# Empirical temperature from the zeroth law

## 1. Premises and conventions

Consider closed fluid systems $A, B, C,\dots$, each of fixed amount. A state of system $X$ is a pair $x=(P_X,V_X)$ of pressure and volume in an open set $D_X$. Two states $x$ and $y$ are in thermal equilibrium, written $x\sim y$, if neither changes when the two systems are joined through a rigid wall that passes heat and are otherwise isolated. Separate copies of one system are allowed as partners.

**(E) Equivalence.** For all states, $x\sim x$ (two copies in the same state); $x\sim y$ implies $y\sim x$; and $x\sim y$ together with $y\sim z$ implies $x\sim z$. The third property is the zeroth law.

**(S) Smooth relation.** For each pair of systems there is a smooth function $F_{XY}$ with

$$x\sim y \iff F_{XY}(P_X,V_X,P_Y,V_Y)=0. \tag{1}$$

**(T) Thermometer.** One system $C$, held at a fixed volume $V_*$, serves as reference. Its states $c_\theta=(\theta,V_*)$, with the pressure $\theta$ in an open interval $J$, belong to $D_C$. Every state $x$ of every system, $C$ included, is in equilibrium with $c_\theta$ for exactly one $\theta\in J$. At each such pair $\partial F_{XC}/\partial P_C\neq0$ and $\partial F_{XC}/\partial P_X\neq 0$.

For finitely many systems, premise (T) can be secured locally from the derivative conditions. Suppose that $x_0\sim c_{\theta_0}$ for one state $x_0$ of each system, with $x_0=c_{\theta_0}$ for $C$ itself, and that both derivatives are nonzero at these pairs.

- By the implicit function theorem there are a neighbourhood $U_X$ of $x_0$ and an open interval $J_X$ around $\theta_0$ such that each $x\in U_X$ has exactly one partner $c_\theta$ with $\theta\in J_X$, and this $\theta$ depends smoothly on $x$. By continuity the neighbourhoods can be taken so small that both derivatives stay nonzero.
- Choose an open interval $J$ around $\theta_0$ that lies in every $J_X$ and for which $c_\theta\in U_C$ whenever $\theta\in J$.
- Keep in each $U_X$ the states whose partner has $\theta\in J$. The kept sets are open, and they contain every $c_\theta$ with $\theta\in J$, because $c_\theta\sim c_\theta$.

The kept states satisfy (T).

## 2. Existence of a common label

**Definition.** For a state $x$ of system $X$, let $t_X(x)$ be the unique $\theta\in J$ with $x\sim c_\theta$. It exists and is unique by (T).

**Claim.** For any two systems $A$ and $B$,

$$a\sim b \iff t_A(P_A,V_A)=t_B(P_B,V_B). \tag{2}$$

*Equal labels imply equilibrium.* Let $t_A(a)=t_B(b)=\theta$. Then $a\sim c_\theta$ and $b\sim c_\theta$. Symmetry turns the second relation into $c_\theta\sim b$, and transitivity gives $a\sim b$.

*Equilibrium implies equal labels.* Let $a\sim b$ and put $\theta=t_B(b)$, so that $b\sim c_\theta$. Transitivity gives $a\sim c_\theta$. The label of $a$ is the unique value with this property, hence $t_A(a)=\theta=t_B(b)$. This proves (2).

**Smoothness.** The label solves $F_{XC}(P_X,V_X,t_X,V_*)=0$. Since $\partial F_{XC}/\partial P_C\ne0$, the implicit function theorem supplies a smooth local solution through each known pair. As $J$ is open, this solution stays in $J$ near that pair, and by uniqueness it coincides with $t_X$. Differentiating the equation gives

$$\frac{\partial t_X}{\partial P_X}=-\frac{\partial F_{XC}/\partial P_X}{\partial F_{XC}/\partial P_C},\qquad \frac{\partial t_X}{\partial V_X}=-\frac{\partial F_{XC}/\partial V_X}{\partial F_{XC}/\partial P_C}. \tag{3}$$

By (T) the first derivative is nonzero. The states of $X$ with one value of $t_X$ therefore form smooth curves, the isotherms of $X$.

**What this demands of the pairwise relation.** Equation (2) says that $F_{AB}$ and $t_A-t_B$ vanish together. It does not say that they are equal: multiplying $F_{AB}$ by a positive smooth function leaves its zeros in place.

The shared zeros restrict the derivatives of $F_{AB}$. Take $a\sim b$ with $\partial F_{AB}/\partial P_A\ne0$ there, and hold $b$ fixed. Near $a$, the states of $A$ in equilibrium with $b$ form a curve of slope $-(\partial F_{AB}/\partial V_A)/(\partial F_{AB}/\partial P_A)$. By (2) the same curve is the isotherm $t_A=t_B(b)=t_A(a)$. Equating the slopes,

$$\frac{\partial F_{AB}/\partial V_A}{\partial F_{AB}/\partial P_A}\bigg|_{F_{AB}=0}=\frac{\partial t_A/\partial V_A}{\partial t_A/\partial P_A}. \tag{4}$$

The right side depends on the state of $A$ alone. The left side must therefore take one value for all $b$ in equilibrium with $a$.

A smooth relation without transitivity can violate this. Take $F_{AB}=P_AV_A-P_BV_B+\kappa_0V_AV_B$ with $\kappa_0>0$ and positive pressures and volumes. The left side of (4) is then $(P_A+\kappa_0V_B)/V_A$. For a given $a$, every $V_B>0$ occurs in equilibrium, with $P_B=P_AV_A/V_B+\kappa_0V_A$, so the ratio varies with $V_B$. This relation is smooth, yet it admits no labels $t_A,t_B$ of the kind constructed above.

## 3. Uniqueness up to a common relabelling

**Claim.** Let continuous functions $\tau_X$, one for each system including $C$, also satisfy $x\sim y\iff\tau_X(x)=\tau_Y(y)$. Then there is one continuous, strictly monotonic function $\phi$ on $J$ with

$$\tau_X(x)=\phi\big(t_X(x)\big)\quad\text{for every system } X. \tag{5}$$

*Construction.* Put $\phi(\theta)=\tau_C(\theta,V_*)$. If $t_X(x)=\theta$, then $x\sim c_\theta$, so $\tau_X(x)=\tau_C(c_\theta)=\phi(\theta)$. The function $\phi$ was defined from $C$ alone and is thus the same for all systems.

*Injectivity.* Let $\phi(\theta_1)=\phi(\theta_2)$. Then two copies of $C$ in the states $c_{\theta_1}$ and $c_{\theta_2}$ have equal $\tau_C$ and are in equilibrium. The state $c_{\theta_1}$ is also in equilibrium with a copy of itself. By (T) it has exactly one partner among the reference states, hence $\theta_1=\theta_2$.

*Monotonicity.* $\phi$ is continuous because $\tau_C$ is. A continuous injective function on an interval is strictly monotonic, by the intermediate value theorem. This proves (5).

*Converse.* If $\phi$ is strictly monotonic on $J$, then $\phi(t_A)=\phi(t_B)$ holds exactly when $t_A=t_B$. Every such relabelling, applied to all systems together, is again a valid family of labels.

Any label of this kind is called an empirical temperature. Since $\phi$ may be decreasing, premises (E), (S) and (T) do not settle which of two unequal labels is to be called the higher temperature.

## 4. The construction carried out on a model pair

Let $v_0,k,r,q$ be positive constants, let all pressures and volumes be positive, and let $V_A>v_0$. Suppose that equilibrium with the reference is described by

$$F_{AC}=P_A(V_A-v_0)-rP_CV_C,\qquad F_{BC}=P_BV_B+\frac{k}{V_B}-qP_CV_C, \tag{6}$$

and that any two states are in equilibrium when they belong to the same value of $P_CV_C$. Equality of a value is reflexive, symmetric and transitive, so (E) holds. With $V_C=V_*$ and $J$ the positive pressures, solving (6) for $P_C$ gives

$$t_A=\frac{P_A(V_A-v_0)}{rV_*},\qquad t_B=\frac{P_BV_B+k/V_B}{qV_*}. \tag{7}$$

Eliminating $P_CV_C$ from (6) by forming $qF_{AC}-rF_{BC}$ gives the direct relation

$$F_{AB}=qP_A(V_A-v_0)-r\Big(P_BV_B+\frac{k}{V_B}\Big)=qrV_*\,(t_A-t_B), \tag{8}$$

in agreement with (2). The ratio in (4) is $P_A/(V_A-v_0)$ and contains no variable of $B$.

If the reference is instead held at a fixed pressure $P_*$ and its volume is read, the label of $A$ becomes $\tau_A=P_A(V_A-v_0)/(rP_*)$. This equals $\phi(t_A)$ with $\phi(\theta)=V_*\theta/P_*$, and the same $\phi$ converts $t_B$.

## 5. Scales linear in a thermometric property

Choose two fixed points with different labels $t_i$ and $t_s$. Let $X$ be a property of some thermometer that is a continuous, strictly monotonic function of $t$ between them, with values $X_i$ and $X_s$ at the fixed points. The scale linear in $X$, with $N$ degrees between the fixed points, is

$$\theta_X=N\,\frac{X-X_i}{X_s-X_i}. \tag{9}$$

It is a strictly monotonic function of $t$, hence by Section 3 an empirical temperature on this range. It equals $0$ at the first fixed point and $N$ at the second.

Let $Y$ be a second such property. Both properties are invertible functions of $t$, so $Y=g(X)$ with $g$ continuous and strictly monotonic. Write $u=\theta_X/N$, so that $X=X_i+u(X_s-X_i)$. Inserting this in the definition of $\theta_Y$ and subtracting $\theta_X=Nu$ gives

$$\theta_Y-\theta_X=\frac{N}{Y_s-Y_i}\Big[g\big(X_i+u(X_s-X_i)\big)-(1-u)Y_i-uY_s\Big]. \tag{10}$$

The bracket is the height of the graph of $g$ above its chord. Three conclusions follow.

1. At $u=0$ and $u=1$ the bracket vanishes: the scales agree at the fixed points for any $g$.
2. The scales agree on the whole range if and only if $g$ coincides with its chord, that is, if $Y$ is a linear function of $X$ plus a constant.
3. If $g$ is strictly convex or strictly concave, the bracket is nonzero for $0<u<1$, and the scales agree at the fixed points only.

Without the condition in the third statement, an intermediate agreement is possible. Take $\theta_Y/N=u+\epsilon\,u(1-u)(1-2u)$ with $0<\epsilon<1$. Its derivative is $1+\epsilon(1-6u+6u^2)=1-\epsilon/2+6\epsilon(u-1/2)^2>0$, so $\theta_Y$ is an admissible scale. It agrees with $\theta_X$ at $u=1/2$ as well as at the fixed points.

## 6. The mercury-in-glass scale

The fixed points are now the ice point (ice and water in equilibrium) and the steam point (water and its vapour in equilibrium), both at a pressure of one atmosphere. As common variable take the scale $s$ that is linear in the pressure $\theta$ of the reference gas $C$ at volume $V_*$:

$$s=N\,\frac{\theta-\theta_i}{\theta_s-\theta_i},\qquad 0\le s\le N. \tag{11}$$

**Position of the liquid surface.** A glass bulb with a uniform bore contains mercury. All the liquid and glass are in equilibrium with the bath and at fixed pressure, and the liquid surface is taken as plane. Let the liquid volume be $V_0(1+\beta_1s+\beta_2s^2)$, and let the glass expand isotropically, so that every interior volume is multiplied by $1+\gamma s$. Marks are engraved on the glass. At the ice point the interior volume up to mark $m$ is $V_b+A_bm$, with bulb volume $V_b$ and bore area $A_b$. The surface stands at the mark where the liquid fills the interior:

$$V_0(1+\beta_1s+\beta_2s^2)=(V_b+A_bm)(1+\gamma s). \tag{12}$$

Solving for $m$,

$$m(s)=\frac1{A_b}\big[V_0\,w(s)-V_b\big],\qquad w(s)=\frac{1+\beta_1s+\beta_2s^2}{1+\gamma s}. \tag{13}$$

**Reading.** The scale linear in $m$ is $\theta_M=N[m(s)-m(0)]/[m(N)-m(0)]$. The constants $V_0,V_b,A_b$ cancel. With $\delta=\beta_1-\gamma$ one has $w(s)-1=s(\delta+\beta_2s)/(1+\gamma s)$, hence

$$\theta_M=s\,\frac{(\delta+\beta_2s)(1+\gamma N)}{(\delta+\beta_2N)(1+\gamma s)}. \tag{14}$$

Let $\delta>0$, $\beta_2>0$ and $\gamma\ge0$. Then

$$\frac{dw}{ds}=\frac{\delta+2\beta_2s+\beta_2\gamma s^2}{(1+\gamma s)^2}>0, \tag{15}$$

so $\theta_M$ rises strictly with $s$ and is an empirical temperature.

**Difference from the gas scale.** Subtract $s$ from (14) over the common denominator. The numerator contains

$$(\delta+\beta_2s)(1+\gamma N)-(\delta+\beta_2N)(1+\gamma s)=(N-s)(\gamma\delta-\beta_2),$$

because the terms $\delta$ and $\beta_2\gamma sN$ cancel. Therefore

$$\theta_M-s=-\,\frac{s(N-s)(\beta_2-\gamma\delta)}{(\delta+\beta_2N)(1+\gamma s)}. \tag{16}$$

If $\beta_2=\gamma\delta$, the two scales agree everywhere, although the liquid expands nonlinearly in $s$. If $\beta_2>\gamma\delta$, the mercury scale lies below the gas scale at every intermediate point.

**A resistance scale.** Let a metal line on a chip, at fixed pressure, have the resistance $R_0(1+\alpha s-\kappa s^2)$ with $\kappa>0$ and $\alpha>2\kappa N$. The derivative $R_0(\alpha-2\kappa s)$ is positive on the range, so the resistance is an admissible property. Its linear scale is

$$\theta_R=s\,\frac{\alpha-\kappa s}{\alpha-\kappa N},\qquad \theta_R-s=\frac{\kappa\,s(N-s)}{\alpha-\kappa N}. \tag{17}$$

Subtracting (16) from the second part of (17),

$$\theta_R-\theta_M=s(N-s)\left[\frac{\kappa}{\alpha-\kappa N}+\frac{\beta_2-\gamma\delta}{(\delta+\beta_2N)(1+\gamma s)}\right]. \tag{18}$$

For $\beta_2>\gamma\delta$ the bracket is positive. The mercury and resistance scales then agree at the ice and steam points and nowhere between them.

**From a mercury reading to $s$.** Set $\theta_M=M$ with $0<M<N$, and let $K=(\delta+\beta_2N)/(1+\gamma N)$. Equation (14) becomes $s(\delta+\beta_2s)=MK(1+\gamma s)$, or

$$\beta_2s^2+\eta s-MK=0,\qquad \eta=\delta-\gamma MK.$$

The product of the roots, $-MK/\beta_2$, is negative, so exactly one root is positive:

$$s=\frac{2MK}{\eta+\sqrt{\eta^2+4\beta_2MK}}. \tag{19}$$

## 7. Numerical illustration

Let there be $N=$ 100 degrees between the ice and steam points. The coefficients below are assumed parameters of a model mercury-in-glass thermometer and a model metal line; they refer to degrees of the gas scale $s$.

| Coefficient | Assumed value | Unit |
|---|---|---|
| $\beta_1$, liquid, linear | 1.8 × 10⁻⁴ | per degree |
| $\beta_2$, liquid, quadratic | 10⁻⁸ | per degree squared |
| $\gamma$, glass volume | 2.5 × 10⁻⁵ | per degree |
| $\alpha$, line resistance, linear | 4 × 10⁻³ | per degree |
| $\kappa$, line resistance, quadratic | 6 × 10⁻⁷ | per degree squared |

These values give $\gamma\delta=$ 3.87 × 10⁻⁹ per degree squared, which is smaller than $\beta_2$, and they satisfy the other conditions of Section 6.

Both thermometers and the reference gas are in equilibrium with one bath, and the mercury surface stands at $M=$ 50 degrees. Equation (19) gives $s=$ 50.098 degrees on the gas scale, and (17) gives $\theta_R=$ 50.479 degrees on the resistance scale. The resistance reading exceeds the mercury reading by 0.479 degrees.

The three numbers label a single state of equilibrium. Each is a strictly increasing function of the others, and in this model all three scales coincide at the ice point and at the steam point, and no two of them coincide in between.

The gas-scale temperature $s$ runs from the ice point to the steam point in the plot of the deviations $\theta_R-s$ and $\theta_M-s$, with all coefficients held at the values in the table. Between the fixed points the resistance scale lies above the gas scale and the mercury scale below it, and the resistance scale deviates more strongly.

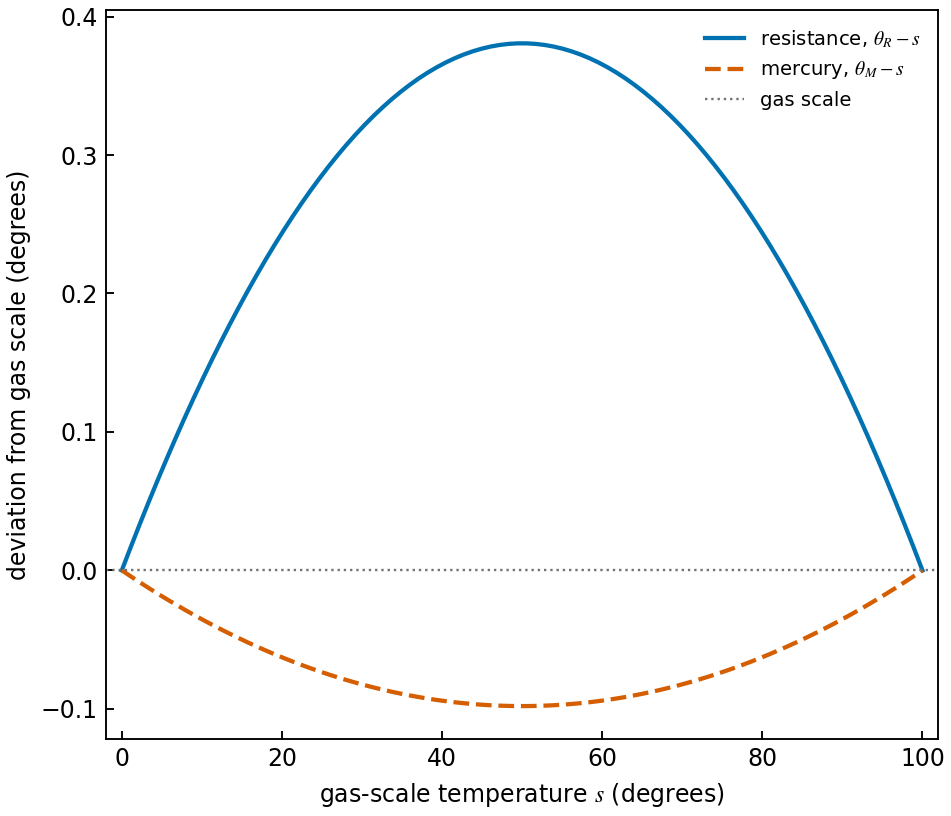

